Dear colleague,

Flat-band voltages of capacitors that differ in oxide thickness and in nothing else determine two quantities: the effective work function of the gate and the fixed charge at the silicon–oxide interface. I will derive the relation, invert it for one set of readings, and carry each error in the readings through to the two results.

### The readings and the model

Take aluminium gates on thermal SiO₂ over p-type silicon. The readings below are made up for this exercise and rounded as data are. Here $t$ is the oxide thickness, and $V_{FB}$ is the gate voltage, relative to the substrate, at which the silicon bands are flat.

| Capacitor $i$ | $t_i$ (nm) | $V_i=V_{FB}$ (V) |
|---|---|---|
| 1 | 5.0 | -0.911 |
| 2 | 10.1 | -0.956 |
| 3 | 19.8 | -1.016 |
| 4 | 30.3 | -1.084 |
| 5 | 39.9 | -1.163 |
| 6 | 50.0 | -1.227 |

Each voltage has a random error of standard deviation $\sigma_V$ = 5 mV, and each thickness one of $\sigma_t$ = 0.2 nm, rounding included. I take these errors to be independent and Gaussian with zero mean. The whole series also shares three calibration errors, independent of each other and of the random ones. Their standard uncertainties are $\sigma_v$ = 5 mV for the voltage zero, $\sigma_\tau$ = 0.3 nm for the thickness zero and $\sigma_k$ = 2 % for the thickness scale.

The model oxide has the permittivity $\varepsilon_{ox}=\kappa\varepsilon_0$, with an assumed $\kappa$ = 3.9. The model substrate has an assumed work function $\Phi_{Si}$ = 5.00 eV, with an assumed independent uncertainty $\sigma_{Si}$ = 0.02 eV. Everything I infer belongs to this model and these readings.

My premises are these. The capacitors are planar and laterally uniform, the gate is an ideal conductor, the silicon is uniformly doped, and no current flows. There are no interface traps and no mobile ions. The oxide's sole charge is a fixed sheet, $Q$ per area, at the silicon interface. That charge and the band alignment at both interfaces are the same in all six capacitors. The elementary charge $e$ is positive, and work functions are energies.

### Why the readings lie on a line

Let $x$ run from the gate at $x=0$ to the silicon at $x=t$. I carry along a volume charge density $\rho(x)$ in the oxide, which is zero in the model but will serve later to test it. At flat band the silicon holds neither field nor space charge, so Gauss's law gives the displacement in the oxide as

$$D(x)=-Q-\int_x^t\rho(x')\,dx'.$$

Integrating $D/\varepsilon_{ox}=-d\psi/dx$ across the oxide and exchanging the order of the two integrations gives the drop in the electrostatic potential $\psi$:

$$\psi(0)-\psi(t)=-\frac{Qt}{\varepsilon_{ox}}-\frac{1}{\varepsilon_{ox}}\int_0^t x\,\rho(x)\,dx. \tag{1}$$

Let $B_m$ be the height of the oxide conduction-band edge above the metal Fermi level at $x=0$. Let $B_s$ be its height above the silicon Fermi level at $x=t$, at flat band. The gate voltage puts the metal Fermi level $eV_{FB}$ below that of the silicon, so the band edge at the gate exceeds the band edge at the silicon by $B_m-B_s-eV_{FB}$. The band edge also follows the electron's potential energy $-e\psi$. Equating the two differences gives

$$eV_{FB}=B_m-B_s+e\,[\psi(0)-\psi(t)].$$

I define the effective work function by

$$\Phi_{\rm eff}=\Phi_{Si}+B_m-B_s.$$

It equals the vacuum work function $\Phi_m$ of the metal if both barriers obey the electron-affinity rule, $B_m=\Phi_m-\chi$ and $B_s=\Phi_{Si}-\chi$, with $\chi$ the electron affinity of the oxide. A departure from that rule at either interface is counted in $\Phi_{\rm eff}$. With $\rho=0$ we obtain

$$V_{FB}=\frac{\Phi_{\rm eff}-\Phi_{Si}}{e}-\frac{Q\,t}{\varepsilon_{ox}}\equiv a+bt. \tag{2}$$

The intercept and the slope then give

$$\Phi_{\rm eff}=\Phi_{Si}+ea,\qquad Q=-\varepsilon_{ox}\,b. \tag{3}$$

### The inversion

All $n=6$ points have the same errors, so I minimise the unweighted sum $\sum_i(V_i-a-bt_i)^2$. Write $\bar t$ for the mean thickness and $M=\sum_i(t_i-\bar t)^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives estimates that are linear in the voltages:

$$\hat b=\sum_i u_iV_i,\quad u_i=\frac{t_i-\bar t}{M};\qquad \hat a=\sum_i w_iV_i,\quad w_i=\frac1n-\bar t\,u_i. \tag{4}$$

The weights satisfy $\sum u_i=0$, $\sum u_it_i=1$, $\sum w_i=1$ and $\sum w_it_i=0$. Points lying on a line therefore return that line's intercept and slope.

Your thicknesses have $\bar t$ = 25.85 nm and $M$ = 1520 nm². The intercept weights and the residuals $r_i=V_i-\hat a-\hat bt_i$ are:

| $i$ | $w_i$ | $r_i$ (mV) |
|---|---|---|
| 1 | 0.521 | 3.1 |
| 2 | 0.435 | -6.3 |
| 3 | 0.270 | 1.3 |
| 4 | 0.091 | 6.5 |
| 5 | -0.072 | -5.5 |
| 6 | -0.244 | 0.9 |

The two thickest oxides have negative weights: raising a voltage at the thick end tilts the line and lowers its intercept.

The fit gives $\hat a$ = -0.879 V and $\hat b$ = -6.97 mV/nm. By (3), $\Phi_{\rm eff}$ = 4.121 eV and $Q/e$ = 1.50 × 10¹¹ cm⁻². The slope is negative, so the charge is positive.

If you took a single capacitor and ignored $Q$, equation (2) shows that you would underestimate the work function by $eQt/\varepsilon_{ox}$. That is 35 meV for the thinnest oxide and 349 meV for the thickest.

The plot below shows your six readings and the fitted line, extended to $t=0$, where it reaches the intercept $\hat a$ = -0.879 V that fixes $\Phi_{\rm eff}$. The horizontal line marks the flat-band voltage that the same gate would give at every thickness if $Q$ were zero. The gap between the two lines, $Qt/\varepsilon_{ox}$, grows in proportion to the thickness and is what you would mistake for a lower work function with a single capacitor.

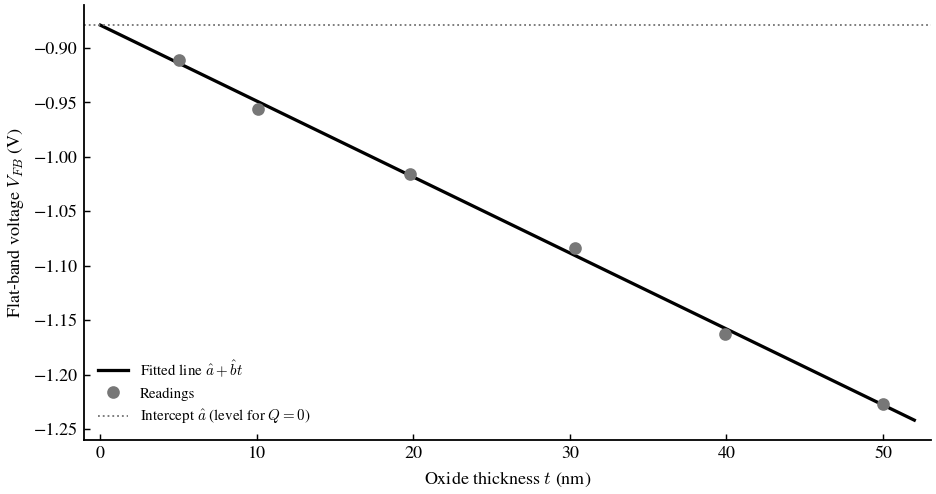

### Random errors

A voltage error $\delta V_i$ and a thickness error $\delta t_i$ put a point off the true line by $\delta V_i-b\,\delta t_i$. I work to first order in the errors, so the weights in (4) stay fixed and $\hat b$ may stand for $b$. Each point then has the variance

$$\sigma^2=\sigma_V^2+b^2\sigma_t^2,$$

which gives $\sigma$ = 5.19 mV. For independent errors, the variances of $\hat a$ and $\hat b$ and their covariance are $\sigma^2$ times $\sum w_i^2$, $\sum u_i^2$ and $\sum w_iu_i$. Inserting the weights yields

$$\sigma_a^2=\sigma^2\left(\frac1n+\frac{\bar t^{\,2}}{M}\right),\qquad \sigma_b^2=\frac{\sigma^2}{M},\qquad \mathrm{cov}(\hat a,\hat b)=-\frac{\sigma^2\,\bar t}{M}. \tag{5}$$

The first term of $\sigma_a^2$ is the variance of the mean voltage. The second is the slope's variance carried over the distance $\bar t$ back to zero thickness. The values are $\sigma_a$ = 4.0 mV and $\sigma_b$ = 0.13 mV/nm.

Because $Q=-\varepsilon_{ox}b$, the random errors of $\Phi_{\rm eff}$ and $Q$ are positively correlated. Their correlation coefficient is $\bar t/\sqrt{\bar t^{\,2}+M/n}$ = 0.85, so scatter that makes the charge too large tends to make the work function too large as well.

The residuals are the projection of the six errors onto the four directions orthogonal to a constant and to $t_i$. Under the model, $\chi^2=\sum r_i^2/\sigma^2$ therefore follows the chi-square distribution with four degrees of freedom, of mean 4 and standard deviation $\sqrt8$. Your readings give $\chi^2$ = 4.7, within one standard deviation of that mean.

### Errors common to the series

Suppose your instruments report $V_i+v$ and $(1+k)t_i+\tau$ in place of $V_i$ and $t_i$. Substituting in (2) gives another straight line, with

$$a'=a+v-\frac{b\,\tau}{1+k},\qquad b'=\frac{b}{1+k}. \tag{6}$$

The residuals are unchanged, so $\chi^2$ cannot reveal these errors. To first order, the two offsets shift the intercept by $v-b\tau$ and leave the slope alone. The scale error changes the slope by the fraction $-k$ and leaves the intercept alone.

By (3), an error in $\Phi_{Si}$ passes one for one into $\Phi_{\rm eff}$. A relative error in $\kappa$ would pass one for one into $Q$ without reaching $\Phi_{\rm eff}$; I hold $\kappa$ at its assumed value. Adding the independent variances gives

$$\sigma_\Phi^2=\sigma_{Si}^2+e^2\left(\sigma_a^2+\sigma_v^2+b^2\sigma_\tau^2\right),\qquad \left(\frac{\sigma_Q}{Q}\right)^2=\frac{\sigma_b^2}{b^2}+\sigma_k^2. \tag{7}$$

| Source | In $\Phi_{\rm eff}$ (meV) | In $Q$ (%) |
|---|---|---|
| Random scatter | 4.0 | 1.9 |
| Voltage zero | 5.0 | 0 |
| Thickness zero | 2.1 | 0 |
| Thickness scale | 0 | 2.0 |
| Silicon work function | 20.0 | 0 |
| Combined | 21.1 | 2.8 |

The result is therefore **$\Phi_{\rm eff}$ = 4.121 ± 0.021 eV**, with **$Q/e$ = 1.50 × 10¹¹ cm⁻²** to a relative standard uncertainty of 2.8 %.

The silicon reference contributes more to $\sigma_\Phi^2$ than all the other sources together. Measuring more capacitors with the same calibration reduces $\sigma_a$, but even $\sigma_a=0$ would leave an uncertainty of 20.7 meV.

### What a good fit can hide

Now relax the premise $\rho=0$ and let the oxide hold a uniform density $\rho$, the same at every thickness. Equation (1) adds $ct^2$ to the flat-band voltage, with $c=-\rho/(2\varepsilon_{ox})$.

To see what the line fit does with this term, apply (4) to the squared thicknesses:

$$t_i^2=\lambda_0+\lambda_1t_i+p_i,\qquad \lambda_0=\sum_i w_it_i^2,\qquad \lambda_1=\sum_i u_it_i^2.$$

The remainders $p_i$ are orthogonal to a constant and to $t_i$. Apart from their errors, the voltages become

$$V_i=(a+\lambda_0c)+(b+\lambda_1c)\,t_i+c\,p_i.$$

The straight-line intercept is thus biased by $\lambda_0c$, while the residuals receive $c\,p_i$. For your thicknesses $\lambda_0$ = −479 nm². It is negative, so a positive volume charge makes the inferred work function too large.

I keep the same $\sigma$ for each point. By orthogonality, the three-parameter least-squares fit then separates, and its curvature $\hat c$ and intercept $\hat a_2$ are

$$\hat c=\frac{\sum p_iV_i}{\sum p_i^2},\qquad \sigma_c^2=\frac{\sigma^2}{\sum p_i^2},\qquad \hat a_2=\hat a-\lambda_0\hat c,\qquad \sigma_{a_2}^2=\sigma_a^2+\lambda_0^2\sigma_c^2. \tag{8}$$

The last formula has no cross term because $\sum w_ip_i=0$.

Your readings give $\rho/e$ = 1.1 × 10¹⁵ cm⁻³ with a random error of 4.6 × 10¹⁵ cm⁻³, which is compatible with zero. The work function becomes 4.120 eV, and its random error grows from 4.0 to 6.5 meV.

A true curvature $c$ raises the expected $\chi^2$ of the line fit by $c^2\sum p_i^2/\sigma^2=(c/\sigma_c)^2$. A volume charge with $|c|=\sigma_c$ therefore adds one unit to $\chi^2$, less than its standard deviation. Yet it shifts the intercept by 5.1 mV, which exceeds $\sigma_a$. Quoting the smaller random error thus rests on the premise $\rho=0$; if you leave $\rho$ free, the error to quote is $\sigma_{a_2}$.

A double layer leaves no trace in the residuals at all. Put sheets $-q$ at $x$ and $+q$ at $x+\ell$, with the same $q$ and $\ell$ in every capacitor. By (1) they add $-q\ell/\varepsilon_{ox}$ to $V_{FB}$, whatever $x$ and $t$ may be. They lower the inferred $\Phi_{\rm eff}$ by $eq\ell/\varepsilon_{ox}$, and the thickness series cannot tell you at which interface they sit.

### What the intercept says about pinning

Give the model gate the compiled vacuum work function of Al(100), $\Phi_m$ = 4.31 eV (Tran 2019), taken as a fixed input. Then $\Phi_{\rm eff}-\Phi_m$ = -0.189 ± 0.021 eV. Suppose we assign this whole difference to Fermi-level pinning at the gate, described by the linear law

$$\Phi_{\rm eff}=\Phi_0+S\,(\Phi_m-\Phi_0).$$

Here $\Phi_0$ is the pinning level, $S=1$ means no pinning, and $S=0$ means complete pinning. One metal supplies one equation for these two unknowns. Any $S<1$ reproduces your intercept if $\Phi_0=(\Phi_{\rm eff}-S\Phi_m)/(1-S)$. The assumed trial values $S$ = 0.5 and $S$ = 0.8, for instance, fit equally well, with $\Phi_0$ = 3.93 eV and 3.36 eV respectively.

To separate them, you can use a second thickness series with another metal on the same oxide and substrate, measured with the same calibration, so that both series share the same $v$, $\tau$ and $k$. If $S$ and $\Phi_0$ are common to both gates, subtracting the two pinning laws gives

$$S=\frac{e\,\Delta a}{\Delta\Phi_m},$$

where $\Delta a$ and $\Delta\Phi_m$ are the differences in intercept and in vacuum work function. Both $\Phi_{Si}$ and the common voltage offset cancel in $\Delta a$. By (6), the thickness offset cancels too if the two series have the same $Q$.

For two such series with the same $Q$, independent random errors of the same size $\sigma_a$, and a known $\Delta\Phi_m$, the remaining error is $\sigma_S=\sqrt2\,e\sigma_a/|\Delta\Phi_m|$. With an assumed $\Delta\Phi_m$ = 0.5 eV, two such series, each with the random scatter tabulated above, would give you $S$ to ±0.011.